# Conjugate space and spin symmetry of spin-1/2 fermions

## 1. Premises and conventions

Consider $N\ge 2$ identical particles of spin 1/2. Their states lie in the product of a space of spatial functions and a spin space of dimension $2^N$. The spin space is spanned by products of the one-particle states $\alpha$ (up) and $\beta$ (down), and spins are measured in units of $\hbar$.

A permutation $P$ of the particle labels acts as $P=P^xP^\sigma$. Here $P^x$ permutes the spatial coordinates and $P^\sigma$ the spins. Each is a unitary representation of the symmetric group $S_N$, and the two commute. There are two physical premises.

1. **Pauli principle.** An allowed state obeys $P\Psi=\operatorname{sgn}(P)\,\Psi$ for every $P$. It thus carries the sign representation.
2. **Spin-free Hamiltonian.** The Hamiltonian acts on the spatial coordinates alone and commutes with every $P^x$.

From group theory we take character orthogonality, the hook length formula and Young's orthogonal form, in the following notation.

The irreducible representations (irreps) of $S_N$ are labelled by partitions $\lambda=[\lambda_1,\lambda_2,\dots]$ of $N$. A partition is pictured as a *shape*: left-aligned rows of $\lambda_1\ge\lambda_2\ge\dots$ boxes, from the top down. An exponent denotes repeated rows, so $[2,1^2]=[2,1,1]$. The *conjugate* shape $\tilde\lambda$ has rows and columns interchanged.

A *standard tableau* $r$ fills the boxes with $1,\dots,N$, increasing along each row and down each column. The irrep $\lambda$ has one orthonormal basis vector $e_r$ for each standard tableau, and its dimension is $f_\lambda$. Its matrices are defined by $Pe_r=\sum_t D^\lambda_{tr}(P)\,e_t$. An orthonormal set of functions that transforms in this way is called a *multiplet* of shape $\lambda$.

The *content* $c_r(k)$ is the column number minus the row number of the box that holds $k$. The adjacent transpositions $\tau_k=(k,k+1)$ generate $S_N$, and Young's orthogonal form gives their action:

$$\tau_k e_r=\frac1d\,e_r+\sqrt{1-\frac1{d^2}}\;e_{\tau_k r},\qquad d=c_r(k+1)-c_r(k). \tag{1}$$

The tableau $\tau_k r$ is $r$ with $k$ and $k+1$ exchanged. If these entries share a row, $d=1$; if they share a column, $d=-1$. In both cases the second term is absent. In all other cases $\tau_k r$ is standard. The matrices $D^\lambda(P)$ are real and orthogonal, so the characters $\chi^\lambda(P)$ are real.

## 2. Conjugating a shape

Reflecting a standard tableau $r$ in its main diagonal gives a standard tableau $\tilde r$ of shape $\tilde\lambda$. This pairing is one to one, so $f_{\tilde\lambda}=f_\lambda$. We write $f$ for the common dimension.

> **Predict.** What does the reflection do to the two coefficients in (1)? Do both change sign?

Rows and columns trade places, so every content changes sign and $d\to-d$. The diagonal coefficient $1/d$ changes sign, while the square root stays the same.

To treat both coefficients alike, give each tableau a sign. Take as reference the tableau filled in order, row by row. Let $\epsilon_r$ be the sign of the permutation that turns the reference into $r$. One more transposition reverses this sign, so $\epsilon_{\tau_k r}=-\epsilon_r$. We claim that

$$D^{\tilde\lambda}_{\tilde t\tilde r}(P)=\operatorname{sgn}(P)\,\epsilon_t\epsilon_r\,D^\lambda_{tr}(P). \tag{2}$$

Take first $P=\tau_k$, whose sign is $-1$. For $t=r$ the prefactor is $-1$, as the diagonal element requires. For $t=\tau_k r$ the prefactor is $(-1)(-1)=+1$, as the square root requires. All other elements vanish on both sides.

Next suppose that (2) holds for $P$ and for $Q$. In the matrix product for $PQ$, the sign of the summed index occurs twice and cancels, and $\operatorname{sgn}(P)\operatorname{sgn}(Q)=\operatorname{sgn}(PQ)$. Hence (2) holds for $PQ$. Since the $\tau_k$ generate the group, it holds for every permutation.

Setting $t=r$ and summing gives the relation between the characters:

$$\chi^{\tilde\lambda}(P)=\operatorname{sgn}(P)\,\chi^\lambda(P). \tag{3}$$

## 3. Counting antisymmetric states

Take a spatial multiplet of shape $\lambda$ and a spin multiplet of shape $\mu$. Their $f_\lambda f_\mu$ products carry the representation $\lambda\otimes\mu$, whose character is $\chi^\lambda\chi^\mu$.

> **Predict.** How many independent combinations of these products obey the Pauli principle? Use (3) in the formula for the multiplicity of an irrep.

The number sought is the multiplicity of the sign representation. By character orthogonality it is

$$m=\frac1{N!}\sum_P\operatorname{sgn}(P)\,\chi^\lambda(P)\chi^\mu(P)=\frac1{N!}\sum_P\chi^{\tilde\lambda}(P)\chi^\mu(P)=\delta_{\mu\tilde\lambda}. \tag{4}$$

**The sign representation occurs in $\lambda\otimes\mu$ if and only if $\mu=\tilde\lambda$, and it then occurs once.** Conjugate multiplets therefore yield one antisymmetric state, fixed up to a constant factor.

## 4. Building the antisymmetric state

Let $\Phi_r$ be a spatial multiplet of shape $\lambda$ and $\Theta_{\tilde r}$ a spin multiplet of shape $\tilde\lambda$.

> **Predict.** Which spin function should accompany $\Phi_r$, and with what coefficient?

Equation (2) pairs $r$ with $\tilde r$ and supplies the signs, so we try

$$\Psi=\frac1{\sqrt f}\sum_r\epsilon_r\,\Phi_r\,\Theta_{\tilde r}. \tag{5}$$

Apply a permutation to both factors and insert (2):

$$P\Psi=\frac1{\sqrt f}\sum_{r,t,u}\epsilon_r\,D^\lambda_{tr}\,D^{\tilde\lambda}_{\tilde u\tilde r}\,\Phi_t\Theta_{\tilde u}
=\frac{\operatorname{sgn}(P)}{\sqrt f}\sum_{t,u}\epsilon_u\Big(\sum_r D^\lambda_{tr}D^\lambda_{ur}\Big)\Phi_t\Theta_{\tilde u}.$$

The bracket equals $\delta_{tu}$ because $D^\lambda(P)$ is orthogonal. Hence $P\Psi=\operatorname{sgn}(P)\Psi$. The $f$ products in (5) are orthonormal, so the factor $f^{-1/2}$ normalises $\Psi$. By (4), there is no second independent antisymmetric combination.

## 5. The transposition sum of a shape

To connect shapes with total spin, we evaluate one operator in two ways. It is the sum of all transpositions,

$$\Omega=\sum_{i<j}(i,j)=\sum_{k=1}^N X_k,\qquad X_k=\sum_{i<k}(i,k),\qquad X_1=0.$$

For $i<k$ we have $\tau_k\,(i,k)\,\tau_k=(i,k+1)$. Adding the remaining transposition $(k,k+1)$ gives the recursion

$$X_{k+1}=\tau_kX_k\tau_k+\tau_k. \tag{6}$$

> **Predict.** By (1), $X_2=\tau_1$ gives $+1$ when 2 stands to the right of 1, and $-1$ when it stands below 1. What is the eigenvalue of $X_k$ on $e_r$?

The eigenvalue is the content, $X_ke_r=c_r(k)\,e_r$. We prove this by induction. It holds for $k=1$, since the entry 1 occupies the corner box, of content 0. Assume it for $k$ and all tableaux, and write $c=c_r(k)$.

If $d=\pm1$, then $\tau_ke_r=d\,e_r$. Equation (6) gives the eigenvalue $c+d=c_r(k+1)$.

Otherwise, work in the plane of $e_r$ and $e_{\tau_kr}$. There $X_k=\operatorname{diag}(c,c+d)$. With $g=\sqrt{1-1/d^2}$, equation (1) gives

$$\tau_k=\begin{pmatrix}1/d&g\\ g&-1/d\end{pmatrix},\qquad
\tau_kX_k+1=\begin{pmatrix}(c+d)/d&g(c+d)\\ gc&-c/d\end{pmatrix}=\begin{pmatrix}c+d&0\\0&c\end{pmatrix}\tau_k.$$

Multiply on the right by $\tau_k$ and use $\tau_k^2=1$. The result is $X_{k+1}=\operatorname{diag}(c+d,c)$. These are the contents of $k+1$ in the two tableaux, which completes the induction.

Summing over $k$ visits every box once, whatever the tableau. So $\Omega$ acts on the whole irrep as the number

$$\omega(\lambda)=\sum_{\text{boxes}}(\text{column}-\text{row}),\qquad \omega(\tilde\lambda)=-\omega(\lambda). \tag{7}$$

## 6. The shape that belongs to spin $S$

> **Predict.** Each particle has two spin states. How many rows can the shape of a spin multiplet have?

It has at most two. A shape with three or more rows has a standard tableau with 1, 2, 3 down its first column. By (1), the corresponding function changes sign under $(1,2)$ and $(2,3)$, and hence under $(1,3)=\tau_1\tau_2\tau_1$.

Expand this function in products of $\alpha$ and $\beta$. In each product, two of the first three spins are equal, and exchanging those two leaves the product unchanged. Every coefficient thus equals its own negative, and the function vanishes.

A spin shape is therefore $[a,b]$ with $a+b=N$ and $a\ge b\ge0$. The first row has the contents $0,\dots,a-1$ and the second has $-1,\dots,b-2$. Writing $a=N/2+j$ and $b=N/2-j$, we find from (7)

$$\omega([a,b])=\frac{a(a-1)}2+\frac{b(b-3)}2=j(j+1)+\frac{N(N-4)}4. \tag{8}$$

> **Predict.** The exchange of two spins gives $+1$ on their triplet and $-1$ on their singlet. Express it through $\mathbf s_i\cdot\mathbf s_k$. What must $j$ be?

The operator $(\mathbf s_i+\mathbf s_k)^2=\tfrac32+2\,\mathbf s_i\cdot\mathbf s_k$ equals 2 on the triplet and 0 on the singlet. Subtracting 1 gives Dirac's identity,

$$(i,k)^\sigma=\tfrac12+2\,\mathbf s_i\cdot\mathbf s_k.$$

There are $N(N-1)/2$ pairs, and the total spin obeys $\mathbf S^2=\tfrac34N+2\sum_{i<k}\mathbf s_i\cdot\mathbf s_k$. The transposition sum in spin space is therefore

$$\Omega^\sigma=\frac{N(N-1)}4+\mathbf S^2-\frac{3N}4=\mathbf S^2+\frac{N(N-4)}4. \tag{9}$$

Permutations commute with $\mathbf S^2$ and $S_z$. The spin functions with given quantum numbers $S$ and $M$ thus split into multiplets. On each of them, (8) and (9) require $j(j+1)=S(S+1)$. Both $j$ and $S$ are non-negative, so $j=S$, and the spin shape is $[N/2+S,\,N/2-S]$.

It remains to count these multiplets. With $b=N/2-S$, there are $\binom Nb$ product states with $M=S$. Of these dimensions, $\binom N{b-1}$ belong to higher total spin, one for each state with $M=S+1$; this number is zero for $b=0$. The number of spin functions with given $S$ and $M$ is the difference,

$$\binom Nb-\binom N{b-1}=\frac{N!\,(a-b+1)}{(a+1)!\,b!}. \tag{10}$$

The hook length of a box counts the box itself, the boxes to its right and the boxes below it. The hook length formula gives $f$ as $N!$ divided by the product of all hook lengths. For $[a,b]$, the first row contributes $(a+1)!/(a-b+1)$ and the second $b!$, so $f$ equals (10). Each pair $S,M$ therefore has one spin multiplet, which we call $\Theta^{SM}_{\tilde r}$.

## 7. The spatial shape forced by the spin

> **Predict.** Combine (4) with the spin shape just found. What is the spatial shape, and what is its transposition sum?

The spatial shape must be the conjugate one, with columns of lengths $N/2+S$ and $N/2-S$. It has $N/2-S$ rows of two boxes, followed by $2S$ rows of one box:

$$\boxed{\;\lambda_S=[2^{N/2-S},1^{2S}],\qquad \Psi_{SM}=\frac1{\sqrt f}\sum_r\epsilon_r\,\Phi_r\,\Theta^{SM}_{\tilde r}\;} \tag{11}$$

By (10), the number of terms is

$$f=\frac{(2S+1)\,N!}{(N/2+S+1)!\,(N/2-S)!}.$$

Every normalised antisymmetric state with definite $S$ and $M$ has this form. To see this, split the space of spatial functions into mutually orthogonal multiplets. By (4), those of shape $\lambda_S$ contribute one state (5) each, and the others contribute none. All these states contain the same spin multiplet. A normalised superposition of them is thus again of the form (11), with the superposed spatial functions as its $\Phi_r$.

The spatial transposition sum follows from the Pauli principle. For each pair, $(i,k)^x(i,k)^\sigma\Psi=-\Psi$. Multiplying by $(i,k)^\sigma$, whose square is 1, gives $(i,k)^x\Psi=-(i,k)^\sigma\Psi$. Sum over the pairs and use (9):

$$\boxed{\;\Omega^x\,\Psi_{SM}=-\Big[S(S+1)+\frac{N(N-4)}4\Big]\Psi_{SM}\;} \tag{12}$$

Equations (7) and (8) give the same value for $\omega(\lambda_S)$, so each $\Phi_r$ separately has this eigenvalue. It decreases strictly with $S$, so the spatial transposition sum of an allowed state determines its total spin.

Equations (11) and (12) rest on spin 1/2 and the Pauli principle. With the second premise, each spatial energy level splits into multiplets whose $f$ members share its energy.

> **Predict.** Does such a multiplet of shape $\lambda_S$ give $f(2S+1)$ allowed states, or fewer?

By (4) it gives one state for each $M$, hence $2S+1$ states, whatever the value of $f$. A spatial multiplet with three or more columns gives none, because its conjugate has three or more rows.

## 8. The three protons of $\mathrm{H_3^+}$

Now let $N=3$, with $S$ the total nuclear spin. The value $S=3/2$ is called *ortho* and $S=1/2$ is called *para*.

> **Predict.** The shapes are $[3]$, $[2,1]$ and $[1^3]$. Which one describes the spatial state of each species, and which is left over?

Equations (11) and (12) give:

| Species | $S$ | Spin shape | Spatial shape | $f$ | $\Omega^x$ | States per spatial multiplet |
|---|---|---|---|---|---|---|
| ortho | 3/2 | $[3]$ | $[1^3]$ | 1 | $-3$ | 4 |
| para | 1/2 | $[2,1]$ | $[2,1]$ | 2 | 0 | 2 |

The symmetric spatial shape $[3]$ has three columns and is forbidden. By (11), an ortho state of definite $M$ is a single product of an antisymmetric spatial function and a symmetric spin function, such as $\alpha\alpha\alpha$.

For para, let tableau 1 have the first row 1, 2 and tableau 2 the first row 1, 3. They are reflections of each other, with $\epsilon_1=1$ and $\epsilon_2=-1$. Equation (1) gives

$$D(\tau_1)=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad D(\tau_2)=\frac12\begin{pmatrix}-1&\sqrt3\\ \sqrt3&1\end{pmatrix}.$$

Exchanging spins term by term shows that the following functions with $M=1/2$ transform with these matrices:

$$\Theta_1=\frac{2\alpha\alpha\beta-\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt6},\qquad \Theta_2=\frac{\alpha\beta\alpha-\beta\alpha\alpha}{\sqrt2}.$$

The para state is then

$$\Psi=\frac{\Phi_1\Theta_2-\Phi_2\Theta_1}{\sqrt2}.$$

This combination is a $2\times2$ determinant, so a permutation multiplies it by $\det D$. Both generators have determinant $-1$, which confirms the antisymmetry.

On the identity, a transposition and a three-cycle, the traces of these matrices are $(2,0,-1)$. The corresponding characters are $(1,1,1)$ for $[3]$ and $(1,-1,1)$ for $[1^3]$.

## 9. Numerical illustration: a rigid rotor model

Model the ion as three protons of mass $m_p$ at the corners of a rigid equilateral triangle, with an assumed side $\ell$ of 0.9 Å. The model leaves out the electron mass and the translation, and assumes that proton permutations leave the electronic and vibrational factors unchanged. The numbers below belong to this model.

Fix the body axis $z$ normal to the triangle, with its sense set by the order $1\to2\to3$. Each proton lies $\ell/\sqrt3$ from the centre. The moment of inertia is therefore $m_p\ell^2$ about $z$ and $m_p\ell^2/2$ about any axis in the plane through the centre.

The states of this symmetric top have angular momentum $J$, projection $K$ on $z$, and $2J+1$ values of the projection $M_J$ on a space-fixed axis. Their energies are

$$E_{JK}=\frac{\hbar^2[J(J+1)-K^2]}{m_p\ell^2}+\frac{\hbar^2K^2}{2m_p\ell^2}=B\Big[J(J+1)-\frac{K^2}2\Big],\qquad B=\frac{\hbar^2}{m_p\ell^2}.$$

The assumed side gives a value for $B$ of 5.12 meV.

> **Predict.** Permuting the labels turns the body frame. Can the ion occupy the state $J=0$?

A three-cycle turns the frame by $\pm2\pi/3$ about $z$ and multiplies a state by $e^{\pm2\pi iK/3}$. A transposition is a half turn about the axis through the centre and the unmoved proton. It reverses $z$, and so takes $K$ into $-K$.

For $K=0$, the wave function is a spherical harmonic $Y_{JM_J}$ of the direction of $z$, which the reversal multiplies by $(-1)^J$. For $K\ne0$, the pair $\pm K$ has the characters $(2,\,0,\,2\cos(2\pi K/3))$. Comparison with the characters of Section 8 gives three cases.

- For $K=0$, the shape is $[3]$ for even $J$ (forbidden) and $[1^3]$ for odd $J$ (ortho).
- For $K$ not divisible by 3, the pair has shape $[2,1]$ (para).
- For nonzero $K$ divisible by 3, the pair splits into $[3]$ (forbidden) and $[1^3]$ (ortho).

The state $J=0$ is thus forbidden. Each allowed level holds $(2S+1)(2J+1)$ states:

| $J$ | $\lvert K\rvert$ | $E/B$ | $E$ (meV) | Spatial shape | Species | Allowed states |
|---|---|---|---|---|---|---|
| 0 | 0 | 0 | 0 | $[3]$ | forbidden | 0 |
| 1 | 1 | 3/2 | 7.69 | $[2,1]$ | para | 6 |
| 1 | 0 | 2 | 10.2 | $[1^3]$ | ortho | 12 |
| 2 | 2 | 4 | 20.5 | $[2,1]$ | para | 10 |
| 2 | 1 | 11/2 | 28.2 | $[2,1]$ | para | 10 |
| 2 | 0 | 6 | 30.7 | $[3]$ | forbidden | 0 |
| 3 | 3 | 15/2 | 38.4 | $[3]+[1^3]$ | ortho | 28 |

The lowest ortho level lies $B/2$ above the lowest para level. This gap is 2.56 meV, or 29.7 K when divided by $k_B$.

> **Predict.** Take a canonical ensemble over all allowed states of both species at a temperature $T$ of 30 K. The lowest ortho level has twice as many states as the lowest para level. Which species is more abundant?

With $w_{JK}=(2J+1)\,e^{-E_{JK}/k_BT}$, the three cases give the partition sums

$$Z_{\rm o}=4\sum_{J\ \rm odd}w_{J0}+4\sum_J\sum_{\substack{0<K\le J\\ 3\mid K}}w_{JK},\qquad Z_{\rm p}=2\sum_J\sum_{\substack{0<K\le J\\ 3\nmid K}}w_{JK}.$$

The lowest level of each species alone gives the ratio $2e^{-B/2k_BT}$, which is 0.742. Summing all levels up to $J=6$ gives a ratio $Z_{\rm o}/Z_{\rm p}$ of 0.733. At this temperature the Boltzmann factor outweighs the larger ortho weight, and the para species makes up 57.7 % of the model ions.

A slight overshoot above 1, followed by a slow return towards equal abundance, marks the ratio $Z_{\rm o}/Z_{\rm p}$ when it is plotted against $T$ for the assumed side of 0.9 Å. The lowest-level estimate $2e^{-B/2k_BT}$ follows the sum up to $J=6$ closely while $k_BT$ is below the gap, where para dominates. At higher temperatures it keeps rising towards 2, because it omits the excited levels, first of all the para levels with $J=2$.

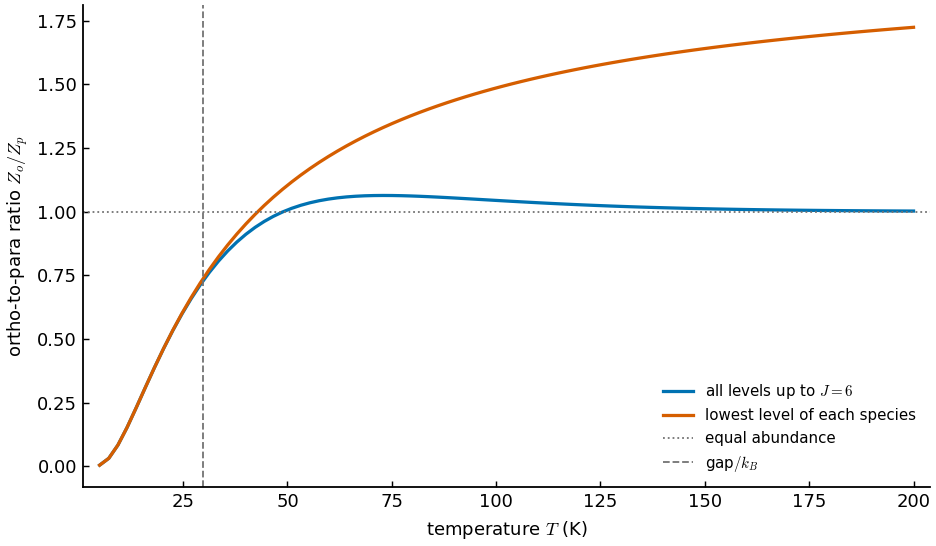

